Student: The claim is that the exchange-correlation hole holds one missing electron, wherever the reference electron sits and however strong the repulsion is. But repulsion pushes electrons apart. Why can't a stronger repulsion remove more than one?

Lecturer: We'll prove in two ways that it can't. Write x = (r,σ) for position and spin, and ∫dx for a space integral with a spin sum. Let Ψ be a normalized antisymmetric wavefunction, continuous and exponentially decaying, for a fixed integer number N ≥ 2 of electrons. The density and the pair density are

n(r) = N Σ_σ ∫|Ψ(x,x₂,…,x_N)|² dx₂…dx_N,   (1)

P(r,r′) = N(N−1) Σ_σσ′ ∫|Ψ(x,x′,x₃,…,x_N)|² dx₃…dx_N.   (2)

So P counts ordered pairs. At any r with n(r) > 0, define the hole n_xc by

P(r,r′) = n(r)[n(r′) + n_xc(r,r′)].   (3)

The bracket is the density of the other electrons at r′, given an electron at r.

Student: I see no interaction in those definitions.

Lecturer: It enters through Ψ. Take the Hamiltonian T + λV_ee + Σ_j v_λ(r_j), with kinetic energy T, Coulomb repulsion V_ee and coupling strength λ between 0 and 1. We assume that a potential v_λ keeps the ground-state density equal to the physical n(r) at each λ, and that the ground state chosen at λ = 0 is a single Slater determinant Φ, the Kohn-Sham determinant. The ground state at λ has the hole n_xc^λ. The hole of Φ is the exchange hole n_x, and the correlation hole is n_c^λ = n_xc^λ − n_x. We must prove

∫n_xc^λ(r,r′) d³r′ = −1,   (4a)

∫n_x(r,r′) d³r′ = −1,   (4b)

∫n_c^λ(r,r′) d³r′ = 0,   (4c)

n_xc^λ(r,r′) ≥ −n(r′).   (4d)

First route: integrating the wavefunction

Lecturer: Integrate (2) over r′. Together with the sum over σ′ this supplies the integral over the second electron that appears in (1), so

∫P(r,r′) d³r′ = (N−1) n(r).   (5)

The same integral of (3) gives n(r)[N + ∫n_xc d³r′]. Equate the two and divide by n(r): the hole integrates to −1. This holds for the ground state at each λ, which proves (4a). Also, (2) integrates a squared modulus, so P ≥ 0. The bracket in (3) is then nonnegative, which proves (4d). Repulsion can rearrange the other electrons, but there are still N−1 of them.

Student: Then (4b) is the case λ = 0. But the exchange hole is built from orbitals. How do they know about that counting?

Lecturer: Through their orthonormality. Let Φ = det[φ_i(x_j)]/√(N!), with orthonormal spin orbitals φ₁,…,φ_N, and expand |Φ|² as a double sum over permutations. On integration over x₃,…,x_N, a term vanishes unless both permutations put the same orbitals in those slots. The remaining two orbitals occupy the first two slots either in the same order, with a plus sign, or interchanged, with a minus sign. Each ordered pair occurs (N−2)! times, and N(N−1)(N−2)!/N! = 1. The pair density of Φ is therefore

P₀(r,r′) = Σ_σσ′ Σ_ij [|φ_i(x)|²|φ_j(x′)|² − φ_i(x)φ_i*(x′)φ_j(x′)φ_j*(x)].   (6)

The terms with i = j cancel inside the bracket, so we may include them. Define the Kohn-Sham density matrix γ(x,x′) = Σ_i φ_i(x)φ_i*(x′). The first part of (6) is n(r)n(r′), and the second is −Σ_σσ′|γ(x,x′)|². Comparison with (3) gives

n_x(r,r′) = −Σ_σσ′ |γ(x,x′)|²/n(r).   (7)

Orthonormality makes γ idempotent:

∫γ(x,x′)γ(x′,x″) dx′ = Σ_ij φ_i(x) δ_ij φ_j*(x″) = γ(x,x″).   (8)

Set x″ = x and use γ(x′,x) = γ*(x,x′). Then ∫|γ(x,x′)|² dx′ = γ(x,x), whose sum over σ is n(r). So (7) integrates to −1, proving (4b). Subtracting (4b) from (4a) proves (4c).

Student: Try lithium, 1s²2s. It has two up electrons and one down. Doesn't the unpaired electron spoil the balance?

Lecturer: Occupy a↑, a↓ and b↑, where a is the 1s orbital and b the 2s, both real and orthonormal. Write a for a(r), a′ for a(r′), and likewise for b. Then n = 2a² + b². The density matrix is aa′ + bb′ for up spin and aa′ for down spin, with no elements between spins. Equation (7) becomes

n_x(r,r′) = −[2a²a′² + 2aba′b′ + b²b′²]/(2a² + b²).   (9)

The cross term integrates to zero because a and b are orthogonal. The other terms remove 2a²/n electrons in the shape of the 1s density and b²/n in the shape of the 2s density, and these weights add to one. The bound holds too, since (3) and (9) give a sum of squares:

P₀ = 2a²a′² + a²b′² + b²a′² + (ab′ − ba′)².

Student: But those weights depend on where the reference electron is.

Lecturer: They do, while their sum does not. Measure lengths in bohr, let r in the orbitals denote the distance from the nucleus, and take the hydrogen-like model

a = √(ζ³/π) exp(−ζr),   b = √(ζ³/(8π)) (1 − ζr/2) exp(−ζr/2),

with an assumed exponent ζ = 3 per bohr. At r = 0.2 bohr the model's 1s and 2s weights are 0.947 and 0.053. At r = 1.5 bohr they are 0.102 and 0.898. Between those points the larger weight passes from core to valence, with the total fixed.

Second route: fluctuations of the particle number

Student: You built N−1 into definition (2), so the answer was there from the start. Can you derive the rule without that?

Lecturer: Yes. Allow any state, pure or mixed, with finite mean square particle number. Use field operators that anticommute among themselves and obey

ψ(x)ψ†(x′) + ψ†(x′)ψ(x) = δ_σσ′ δ(r−r′).

The density operator is n̂(r) = Σ_σ ψ†(x)ψ(x), and the number operator is N̂ = ∫n̂(r) d³r. Define

n(r) = ⟨n̂(r)⟩,   P(r,r′) = Σ_σσ′ ⟨ψ†(x)ψ†(x′)ψ(x′)ψ(x)⟩.

These are the second-quantized forms of (1) and (2), but they contain no N. Keep (3) as the definition of the hole.

In the product ψ†(x)ψ(x)ψ†(x′)ψ(x′), move ψ(x) to the far right. Passing ψ†(x′) produces a delta function and a minus sign; passing ψ(x′) produces a second minus sign. Summing over spins gives

⟨n̂(r)n̂(r′)⟩ = n(r)δ(r−r′) + P(r,r′).

The density covariance, C(r,r′) = ⟨n̂(r)n̂(r′)⟩ − n(r)n(r′), is therefore

C(r,r′) = n(r)[δ(r−r′) + n_xc(r,r′)].   (10)

Integrate over r′ and divide by n(r):

∫n_xc(r,r′) d³r′ = −1 + [⟨n̂(r)N̂⟩ − n(r)⟨N̂⟩]/n(r).   (11)

Now suppose the particle number is sharp, N̂Ψ = NΨ. Then ⟨n̂(r)N̂⟩ = N n(r), the bracket vanishes, and (4a) follows at every λ. Here the −1 comes from the anticommutator: the hole cancels the delta function by which an electron is correlated with itself.

For the bound, a pure state has

P(r,r′) = Σ_σσ′ ‖ψ(x′)ψ(x)Ψ‖² ≥ 0,

and a mixture averages such terms with nonnegative weights. With (3), this is (4d).

Student: And for exchange you'll borrow (7) and (8)?

Lecturer: Neither is needed. Extend the occupied orbitals, labelled i, by empty ones, labelled k, to a complete orthonormal basis, and expand ψ(x) = Σ_p φ_p(x)c_p, where c_p empties orbital p. For a bounded real function g(r),

∫g(r)n̂(r) d³r = Σ_pq g_pq c_p†c_q,   g_pq = ∫φ_p*(x)g(r)φ_q(x) dx.

Act on Φ. A term vanishes unless q is occupied and p is either q itself or empty. The terms with p = q give the mean value times Φ, so

∫g(r)[n̂(r) − n(r)] d³r Φ = Σ_ik g_ki c_k†c_iΦ.

The singly excited determinants c_k†c_iΦ are orthonormal, and Bessel's inequality gives this vector a finite norm. Its overlap with the corresponding vector for another bounded real function f is

∫∫f(r)C(r,r′)g(r′) d³r d³r′ = Σ_ik f_ki* g_ki.   (12)

Choose g = 1. Each g_ki is then the overlap of an empty orbital with an occupied one, which is zero. Since f is arbitrary, ∫C(r,r′) d³r′ = 0 for the determinant, and (10) gives (4b).

Finally, subtract (10) for Φ from (10) at coupling λ. The densities agree, so the delta functions cancel, and n(r)n_c^λ is the difference of the two covariances. Both integrate to zero over r′, which proves (4c).

What each route assumes

Student: The conclusions are identical. What differs in the premises?

Lecturer: The first route assumes a fixed N from its first line. It uses normalization, and the symmetry of |Ψ|² that lets one coordinate stand for any electron. Its exchange step adds a single determinant of orthonormal orbitals.

The second assumes the anticommutation rules and a positive norm, and reaches (11) with the particle number unrestricted. Sharp N enters afterwards. Its exchange step adds a single determinant and a complete orbital basis.

Neither uses the Schrödinger equation or the Coulomb form of the interaction. A trial wavefunction therefore satisfies (4a) and (4d) as well as the ground state does, and satisfying them does not establish that a hole is the right one.

Student: Is sharp N necessary, or would an integer average do?

Lecturer: It is necessary if the rule is to hold at every r. Add 1 to (11), multiply by n(r) and integrate:

∫n(r)[1 + ∫n_xc(r,r′) d³r′] d³r = ⟨N̂²⟩ − ⟨N̂⟩².   (13)

If (4a) holds everywhere, the variance of the particle number is zero. A state with fluctuating N therefore breaks the rule somewhere, even if its average is an integer.

To see the rule fail when N fluctuates, here with a noninteger average, mix the lithium determinant, with weight w between 0 and 1, and the Li⁺ determinant a↑a↓, with weight 1−w, keeping the same orbitals. Then n = 2a² + wb² and ⟨N̂⟩ = 2 + w, while

⟨n̂(r)N̂⟩ = 4(1−w)a² + 3w(2a² + b²).

The bracket in (11) reduces to w(1−w)b², so

∫n_xc(r,r′) d³r′ = −1 + w(1−w)b²/(2a² + wb²).   (14)

For w = 0.5 and r = 1.5 bohr the model gives -0.593. Far from the nucleus a/b tends to zero, and the integral tends to −w.

The plot below shows (14) against the position of the reference electron, in the model with ζ = 3 per bohr, for three mixtures and for pure lithium, w = 1. With sharp N the integral is −1 at every r. Each mixture stays close to −1 in the core and touches it at the 2s node, r = 0.67 bohr, then rises toward −w farther out, where the orbital with fluctuating occupation dominates the density.

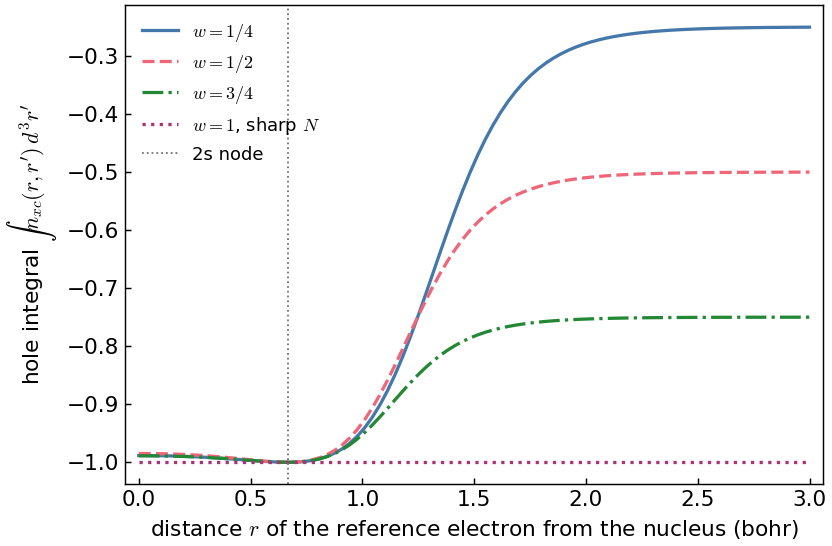

Student: Then test the determinant premise separately. Mix the lithium determinants with b↑ and b↓ equally. N stays sharp, but each 2s spin orbital is half occupied, so idempotency fails.

Lecturer: Both determinants have the same spin-summed n and P. These are linear in the mixture, so its hole is still (9) and still integrates to −1. What fails is formula (7). The averaged density matrix is aa′ + bb′/2 for each spin, and inserting it in (7) gives the integral

−(2a² + b²/2)/(2a² + b²),

which is -0.551 in the model at r = 1.5 bohr. That expression is not the hole of the mixture: we derived (7) for one determinant.

Student: Where did you need the density to stay fixed along λ?

Lecturer: Each hole integrates to −1 with its own density, so the sums would survive without that premise. Fixed density puts the same n(r′) in (4d) at every λ, and it gives

n_c^λ(r,r′) = [P_λ(r,r′) − P₀(r,r′)]/n(r),

where P_λ is the pair density at coupling λ. Hence n_c^λ ≥ −P₀/n(r). By (7) the exchange hole is nowhere positive, whereas by (4c) a correlation hole that does not vanish must take both signs.

Averaging (4a) and (4d) over λ from 0 to 1 shows that the coupling-averaged hole also integrates to −1 and also lies at or above −n(r′). A model hole that breaks either condition cannot be the hole of an N-electron state with that density, nor a coupling average of such holes.